Ultrathin uniaxial layer on glass: what an angle scan can determine

LECTURER: Here is the problem. A model of monolayer hexagonal BN on SiO₂ glass is a flat slab with its optic axis along the surface normal. Light of vacuum wavelength λ = 400 nm arrives from the ambient. The material parameters are all assumed:

ambient permittivity εa = 1
glass permittivity εs = 2.16
layer permittivity in the plane εo = 4.9
layer permittivity along the normal εe = 2.9
layer thickness d = 0.33 nm

(a) Find the change of ρ = rp/rs to first order in d/λ.
(b) Evaluate it at incidence angles of 50°, 60° and 70°, and at the Brewster angle of the bare glass.
(c) Find an isotropic layer of the same thickness that an angle scan at this wavelength cannot tell from the uniaxial one, to first order.
(d) Replace the ambient by a transparent liquid of assumed permittivity εl = 1.77, which leaves both layers unchanged. Can the two layers now be told apart?

STUDENT: I object already. One atomic sheet has no thickness that I could point to, so how can d be a datum?

LECTURER: It is a datum of the slab model. Keep the objection, because the formula will show what happens when the slab boundary is moved. First the conventions. Fields vary as exp(ik₀qx − iωt), with k₀ = 2π/λ and q = √εa sin θ. The z axis points into the glass, and the layer fills 0 < z < d. All media are nonmagnetic, and εa and εs are real, positive and different. In addition q² < εs, so the wave in the glass propagates. The coefficient rs refers to the electric field Ey and rp to the magnetic field Hy. Finally, ρ = tan Ψ exp(iΔ).

STUDENT: With rp defined by the magnetic field, what do I get at normal incidence?

LECTURER: There rp = −rs, so ρ = −1. Now start from Maxwell's equations, with h the magnetic field multiplied by the vacuum impedance:

∇×E = ik₀h,  ∇×h = −ik₀εE.

For s light take u = Ey and v = −hx. For p light take u = hy and v = Ex. Both pairs are tangential components, hence continuous at each interface. Eliminate the normal component in each case.

STUDENT: For s light, hz = qEy. That gives

u′ = ik₀v,  v′ = ik₀(εo − q²)u.

For p light, Ez = −q hy/εe, and I get

u′ = ik₀εo v,  v′ = ik₀(1 − q²/εe)u.

So εe enters through p light alone.

LECTURER: Yes. Both pairs have the form u′ = ik₀Av, v′ = ik₀Bu. Define Y = v/u. Then

Y′ = ik₀(B − AY²).

In the glass there is one outgoing wave, so Y has a fixed value Yg there. With γa = √(εa − q²) and γs = √(εs − q²), the values for forward waves are

s light: Ya = γa, Yg = γs
p light: Ya = γa/εa, Yg = γs/εs.

STUDENT: You want to integrate from the glass back to the top of the layer. But Y changes on the way, and you don't know it inside the layer.

LECTURER: To first order I don't need it. Inside the layer Y differs from Yg by a term of order k₀d. Putting Yg on the right-hand side therefore makes an error of order (k₀d)² in the integral. The value at the top is Yg + δY with

δY = −ik₀ ∫ (B − AYg²) dz.

The permittivities of the layer may depend on z here.

STUDENT: And the reflection coefficient?

LECTURER: At the top u = 1 + r and v = Ya(1 − r), so r = (Ya − Y)/(Ya + Y). Differentiate its logarithm:

δ ln r = −2Ya δY/(Ya² − Yg²).

Take s light first.

STUDENT: B − AYg² = εo − q² − γs² = εo − εs, and Ya² − Yg² = εa − εs. So

δ ln rs = −[2ik₀γa/(εs − εa)] ∫ (εo − εs) dz.

That contains εo alone. How can you claim that one combined integral is enough? I could read ∫εo dz from rs and the rest from rp.

LECTURER: If you had the phase of rs by itself, you could. The quantity here is the ratio ρ, so subtract the two logarithms before you judge. For p light

Ya² − Yg² = (εs − εa)D/(εaεs)²,  D = εaεs − q²(εa + εs),

and therefore

δ ln rp = {2ik₀γaεa/[(εs − εa)D]} ∫ [εs² − q²εs²/εe − εo(εs − q²)] dz.

The difference is

δ ln ρ = {2ik₀γa/[(εs − εa)D]} ∫ N dz,
N = εa[εs² − q²εs²/εe − εo(εs − q²)] + (εo − εs)D.

Expand N.

STUDENT: Terms without q²: εaεs² − εaεoεs from the first part, εoεaεs − εaεs² from the second. They cancel. Terms with q²: −εaεs²/εe + εaεo − (εo − εs)(εa + εs). The products εaεo cancel too, and I am left with

N = −q²εs(εo + εaεs/εe − εa − εs).

The angle has come out as a factor!

LECTURER: That factorisation is the result. Define

J = ∫ (εo + εaεs/εe − εa − εs) dz.

Then

δ ln ρ = −2ik₀γa q²εs J/[(εs − εa)D].

STUDENT: I don't trust it at the Brewster angle. D vanishes there, and you are dividing by zero.

LECTURER: The logarithm fails because the bare ratio ρ₀ vanishes there. Multiply by ρ₀ and the zero cancels. For bare glass

ρ₀ = [(εsγa − εaγs)/(εsγa + εaγs)] · [(γa + γs)/(γa − γs)].

Use (εs − εa)D = (εsγa − εaγs)(εsγa + εaγs) and (γa − γs)(γa + γs) = εa − εs. The change of the ratio becomes

δρ = ik₀J G(θ),
G(θ) = 2γa q²εs(γa + γs)²/[(εs − εa)(εsγa + εaγs)²].

The first-order coefficient of ρ is continuous in the angle, so this form also holds at the Brewster angle. That answers (a).

STUDENT: Then back to my first objection. Where does the slab end?

LECTURER: Regroup the integrand:

J = ∫ (εo − εa) dz − εs ∫ (1 − εa/εe) dz.

Extend the slab into the ambient. In the added part εo = εe = εa, and both integrands are zero. So J does not depend on where you draw the upper boundary, as long as the added part has the ambient's permittivity. What does change J is a larger d filled with the layer's own permittivities.

STUDENT: Fine. For part (b) the layer is homogeneous, so

J = d(εo + εaεs/εe − εa − εs)
= 0.33 nm × (4.9 + 1 × 2.16/2.9 − 1 − 2.16)
= 0.820 nm.

With k₀ = 2π/(400 nm) = 0.0157 nm⁻¹, the product k₀J is 0.0129, without a unit.

LECTURER: And what does an ellipsometer's Δ do?

STUDENT: All permittivities here are real, so ρ₀ is real and δρ is imaginary. Away from the Brewster angle the shift of Δ is δΔ = Im(δρ)/ρ₀ in radians. And |ρ| has no first-order change, so Ψ has none either.

LECTURER: Correct. Put the three angles in.

STUDENT: At θ = 50°: ρ₀ = −0.157, Im δρ = 0.00932, δΔ = −3.39°.
At θ = 60°: ρ₀ = 0.116, Im δρ = 0.00996, δΔ = 4.91°.
At θ = 70°: ρ₀ = 0.391, Im δρ = 0.00899, δΔ = 1.32°.

The sign of δΔ flips between the first angle and the second. Did I make a mistake?

LECTURER: No. Im δρ is positive at all three angles, while ρ₀ changes sign at the Brewster angle, which is arctan √(εs/εa) = 55.8°.

STUDENT: I would still like to see this against a calculation that doesn't drop higher orders.

LECTURER: For a homogeneous slab the pair u′ = ik₀Av, v′ = ik₀Bu has a closed solution. With g = √(AB) and φ = k₀gd, the value at the top is

Y = [Yg cos φ − i(B/g) sin φ]/[cos φ − i(A/g)Yg sin φ].

Insert it in r = (Ya − Y)/(Ya + Y) for both polarisations and form the ratio. The shifts of Δ are then −3.38°, 4.90° and 1.32°. Each agrees with your first-order value to within one per cent.

STUDENT: And at the Brewster angle?

LECTURER: There q² = εaεs/(εa + εs), so γa = εa/√(εa + εs) and γs = εs/√(εa + εs). Insert these in G:

ρ = ik₀J √(εa + εs)/[2(εs − εa)].

STUDENT: That gives ρ = i × 0.00987. So tan Ψ = 0.00987 and Ψ = 0.565°, where bare glass would give zero. Now I can attack part (c). I have several angles and two unknown permittivities. More angles mean more equations, so a fit should find both.

LECTURER: Write those equations down. At each angle you measure δρ, and you divide by ik₀G(θ).

STUDENT: G contains εa, εs and the angle, and nothing of the layer. So each angle returns J. I have many equations for the same number.

LECTURER: Hence two layers with equal J give the same ρ at every incidence angle, to first order, for the same wavelength, ambient and glass. Now construct the isotropic twin. Call its permittivity ε and keep the thickness d.

STUDENT: I need ε + εaεs/ε − εa − εs = J/d. Multiply by ε:

ε² − (εa + εs + J/d)ε + εaεs = 0.

With J/d = 2.48 the roots are 5.23 and 0.413. Two twins?

LECTURER: Both satisfy the condition, since the product of the roots is εaεs. Take the larger, ε = 5.23. It lies above the uniaxial layer's εo = 4.9.

STUDENT: So the fit could return an isotropic film with a permittivity that the uniaxial layer has in no direction, and the first-order angle scan would not object. But surely the full slab solutions differ?

LECTURER: They do, in second order. At 60° the full solutions for the two layers differ by |ρ(uniaxial) − ρ(isotropic)| = 2.57 × 10⁻⁵. The layer signal itself is |ρ(uniaxial) − ρ₀| = 0.00996. The difference is less than a hundredth of the signal.

STUDENT: How do I know that this remainder is second order, and not a small first-order term that you lost?

LECTURER: Halve both thicknesses. A first-order term would halve. The computed difference falls by a factor of 4.00, close to the four that a second-order term requires.

STUDENT: Then part (d) looks hopeless. If angles cannot separate the layers, why should a liquid?

LECTURER: Because εa stands inside J. Write the difference of the two J values for a general ambient permittivity εm:

J(uniaxial) − J(isotropic) = d[(εo − ε) + εmεs(1/εe − 1/ε)].

You chose ε to make this zero at εm = εa.

STUDENT: So εo − ε = −εaεs(1/εe − 1/ε). Insert that, with εm = εl for the liquid:

J(uniaxial) − J(isotropic) = dεs(εl − εa)(1/εe − 1/ε).

This is not zero, because the liquid differs from the first ambient and ε differs from εe. In numbers,

J(uniaxial) = 0.755 nm,
J(isotropic) = 0.671 nm,
difference = 0.0844 nm.

LECTURER: Now turn that into a quantity that can be read. Use the Brewster angle of the bare glass under the liquid, arctan √(εs/εl) = 47.8°.

STUDENT: The Brewster formula with εa replaced by εl gives ρ = i × 0.0301 for the uniaxial layer and ρ = i × 0.0268 for the isotropic one. Their first-order signals differ, so the two can be told apart at the same wavelength. What failed was changing the angle, and what worked was changing the ambient.

Im δρ, to first order, is plotted against the incidence angle for the uniaxial layer (εo = 4.9, εe = 2.9) and its isotropic twin (ε = 5.23), with λ = 400 nm, d = 0.33 nm and εs = 2.16 held fixed. Under the first ambient, εa = 1, both layers share a single curve. Under the liquid, εl = 1.77, the curves separate at oblique incidence, with the uniaxial layer giving the larger signal.

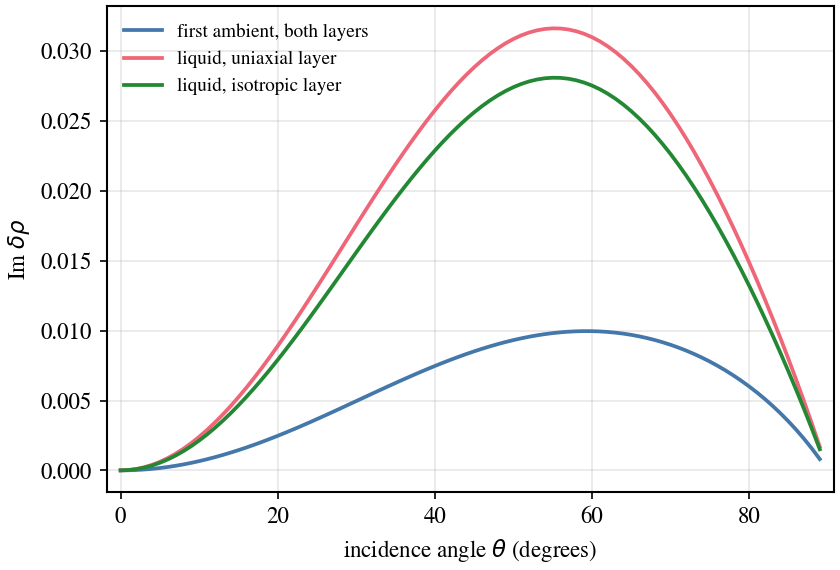

LECTURER: Give me the answers in order.

STUDENT: (a) δρ = ik₀J G(θ), with J = ∫ (εo + εaεs/εe − εa − εs) dz.
(b) J = 0.820 nm. The shifts of Δ are −3.39°, 4.91° and 1.32° at 50°, 60° and 70°, and tan Ψ = 0.00987 at the Brewster angle.
(c) An isotropic layer with ε = 5.23 and d = 0.33 nm has the same J, so to first order it gives the same ρ at every incidence angle.
(d) Yes. Under the liquid the two J values differ by 0.0844 nm.